# Purge time that keeps leftover chlorine from etching Si(100) during the ion step

I want the shortest purge after a Cl₂ dose for which the chlorine still in the chamber removes no more than a set number of silicon atoms per area during the following ion step. I then ask what changes when the dose pressure is raised by a factor $f$.

## Premises and conventions

Time $t$ starts when the Cl₂ inlet closes. The ion step begins at $t=t_p$, so $t_p\ge 0$ is the purge time, and it lasts for a time $t_i$. All amounts are counted per unit area of a flat, open surface. I assume:

1. **Gas.** The Cl₂ is an ideal gas with a Maxwell velocity distribution at a fixed temperature $T$. Its partial pressure at $t=0$ is $p_0$.
2. **Decay.** No Cl₂ enters after $t=0$. Its number density $n$ is uniform and falls by a first-order loss with one time constant $\tau$, the same in the purge and in the ion step and independent of $p_0$.
3. **Saturated dose.** At $t=0$ the surface holds its full chlorine layer. Cl₂ arriving before $t_p$ adds nothing to it and etches nothing.
4. **Uptake under ions.** During the ion step a Cl₂ molecule that hits the surface sticks with a constant probability $s$. Sticking means that both of its atoms stay.
5. **Removal.** Every chlorine atom taken up in the ion step leaves within that step, and $x$ chlorine atoms carry away one silicon atom.

The *excess* $E$ is the number of silicon atoms per area removed by chlorine taken up after $t_p$. Silicon removed by the chlorine layer of the dose, or by ions without chlorine, is not part of $E$. The tolerance is $R>0$, also in atoms per area, and I require $E\le R$.

## Step 1: the flux at the surface

Let $v$ be the velocity component towards the surface and $m$ the mass of a Cl₂ molecule. Molecules with $v>0$ reach the surface, each class contributing its density times $v$:

$$
J=n\int_0^\infty v\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/(2k_BT)}\,dv
= n\sqrt{\frac{k_BT}{2\pi m}} .
$$

The integral follows from $\int_0^\infty v\,e^{-av^2}dv=1/(2a)$ with $a=m/(2k_BT)$. At $t=0$ the ideal gas law gives $n=p_0/(k_BT)$, hence

$$
J_0=\frac{p_0}{\sqrt{2\pi m k_BT}} .
$$

Premise 2 reads $dn/dt=-n/\tau$, whose solution is $n(t)=n(0)\,e^{-t/\tau}$. Since $J$ is proportional to $n$ at fixed $T$,

$$
J(t)=J_0\,e^{-t/\tau}.
$$

## Step 2: from molecules to silicon atoms

In the ion step $sJ$ molecules stick per area and time. They bring $2sJ$ chlorine atoms, which remove $2sJ/x$ silicon atoms. I add this up over the ion step:

$$
E=\frac{2s}{x}\int_{t_p}^{t_p+t_i}J_0\,e^{-t/\tau}\,dt
=\frac{2sJ_0\tau}{x}\left[e^{-t_p/\tau}-e^{-(t_p+t_i)/\tau}\right].
$$

With the abbreviation

$$
A=\frac{2sJ_0\tau}{x}
$$

this becomes

$$
E(t_p,t_i)=A\,e^{-t_p/\tau}\left(1-e^{-t_i/\tau}\right).
$$

$A$ is the excess for no purge and an unlimited ion step. The bracket tends to 1 as $t_i/\tau\to\infty$, so an ion step lasting many $\tau$ has the limiting excess

$$
E_\infty(t_p)=A\,e^{-t_p/\tau}.
$$

## Step 3: solving for the purge time

I first take the long ion step. The condition $A\,e^{-t_p/\tau}\le R$ is equivalent to $e^{t_p/\tau}\ge A/R$. The logarithm is increasing, so this is equivalent to $t_p\ge\tau\ln(A/R)$. A purge time cannot be negative, and the smallest permitted value is therefore

$$
\boxed{\,t_p^{\min}=\max\!\left\{0,\;\tau\ln\frac{2sJ_0\tau}{xR}\right\}\,}
$$

If the logarithm is negative or zero, then $A\le R$ and no purge is needed.

For a finite ion step the bracket in $E$ is smaller than 1, so $E<E_\infty$. The boxed purge time is then sufficient for every $t_i$. The minimum for one given $t_i$ follows from the same algebra with $A$ replaced by $A(1-e^{-t_i/\tau})$:

$$
t_p^{\min}(t_i)=\max\!\left\{0,\;\tau\ln\frac{A\left(1-e^{-t_i/\tau}\right)}{R}\right\}.
$$

When both logarithms are positive, the finite step saves a purge time of

$$
\delta=-\tau\ln\!\left(1-e^{-t_i/\tau}\right).
$$

I can also relax two premises in one direction. If the sticking probability varies in time but stays at or below $s$, the integrand in Step 2 can only shrink. If some of the chlorine is still on the surface when the ions stop, fewer silicon atoms have left. In both cases $E$ is at most the value above, and the boxed purge time remains sufficient, though it need no longer be the minimum.

## Step 4: raising the dose pressure

Let $A_u$ belong to the usual pressure $p_u$. At $p_0=fp_u$ with $f>1$, and with $T$, $\tau$, $s$ and $x$ unchanged, $J_0$ grows by the factor $f$ and so does $A$. For the long ion step I find three cases:

- If $A_u\ge R$, the purge must grow by $\tau\ln f$.
- If $A_u<R<fA_u$, no purge was needed before, and now one of $\tau\ln(fA_u/R)$ is. This is shorter than $\tau\ln f$.
- If $fA_u\le R$, no purge is needed at either pressure.

In the first case I can ask what happens if I leave the purge at its usual minimum $t_u=\tau\ln(A_u/R)$. Then $fA_u\,e^{-t_u/\tau}=fR$, and

$$
E=fR\left(1-e^{-t_i/\tau}\right).
$$

The excess reaches $R$ when $e^{-t_i/\tau}=1-1/f$, that is, after an ion time

$$
t_\times=\tau\ln\frac{f}{f-1}.
$$

A longer ion step breaks the tolerance.

The time constant acts more strongly than the pressure, because $\tau$ stands both before the logarithm and inside it. For $A>R$ and fixed $J_0$,

$$
\frac{dt_p^{\min}}{d\tau}=\ln\frac{A}{R}+1=\frac{t_p^{\min}}{\tau}+1,
\qquad
\frac{d\ln t_p^{\min}}{d\ln\tau}=1+\frac{\tau}{t_p^{\min}}>1 .
$$

A small fractional cut in $\tau$ thus shortens the required purge by a larger fraction.

## Numerical illustration: a model Si(100) surface at raised Cl₂ pressure

I take a model Si(100) surface dosed at 10 times the usual Cl₂ pressure. The given conditions are a gas temperature of 300 K, a molecular mass of 70.9 amu, an ion step of 10 s and a tolerance $R$ of 10¹³ cm⁻². The assumed parameters are:

| Assumed parameter | Value |
|---|---|
| usual Cl₂ pressure $p_u$ | 0.2 Pa |
| decay time $\tau$ | 0.5 s |
| sticking probability $s$ | 0.2 |
| chlorine atoms per silicon atom $x$ | 2 |

The raised pressure is $p_0=fp_u=$ 2 Pa. Step 1 gives an initial flux $J_0$ of 3.61 × 10¹⁸ cm⁻² s⁻¹, and Step 2 gives $A=$ 3.61 × 10¹⁷ cm⁻². This exceeds $R$, so a purge is needed:

$$
t_p^{\min}=\tau\ln\frac{A}{R}.
$$

Its value is **5.25 s**. At the usual pressure the same formula gives 4.10 s. The rise in pressure therefore costs $\tau\ln f=$ 1.15 s of extra purge per cycle.

The two lines fall in parallel, and the one for the raised pressure meets the tolerance $R$ later by $\tau\ln f$. They show the excess $E$ on a logarithmic scale against the purge time $t_p$, for an ion step of 10 s at 300 K with $\tau=$ 0.5 s, $s=$ 0.2 and $x=$ 2 held fixed.

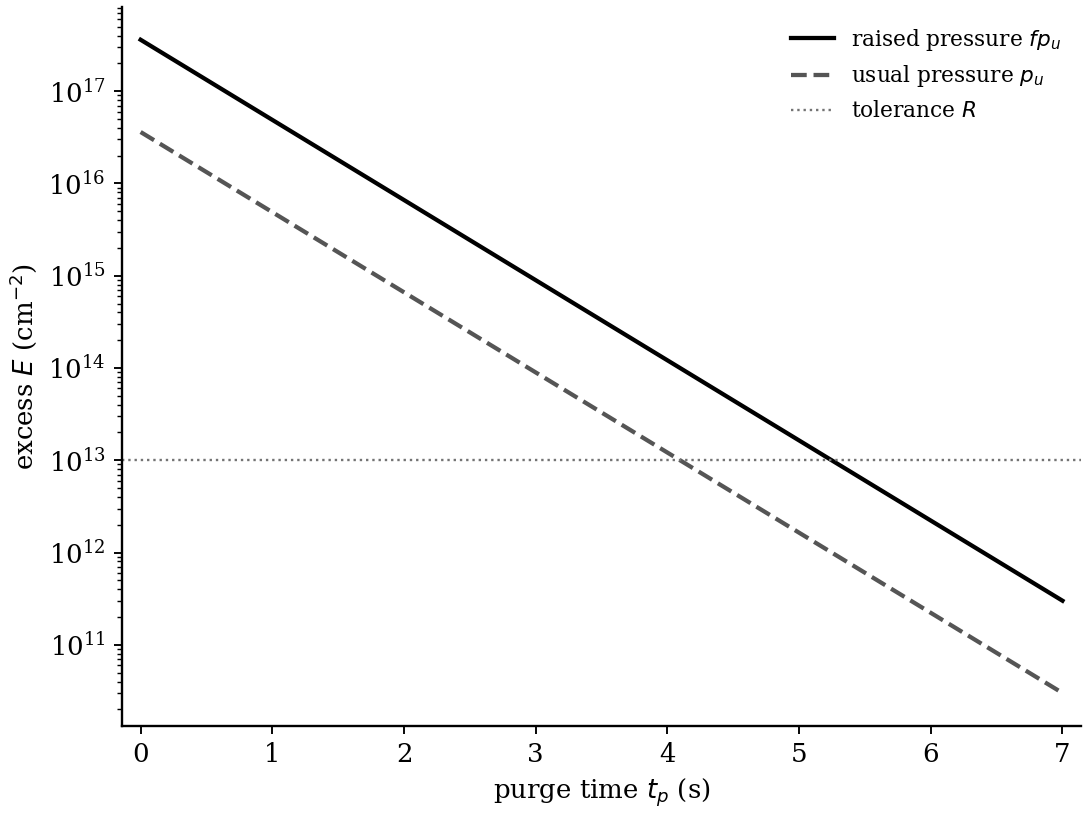

The ion step lasts 20 decay times. Using its finite length instead of the long-step limit would save 1.03 ns of purge.

If I kept the usual purge at the raised pressure, the excess would reach the tolerance after 0.0527 s of ion exposure. By the end of the ion step it would be 1.00 × 10¹⁴ cm⁻², which is 10.0 times the tolerance. These values belong to the model with the parameters assumed above.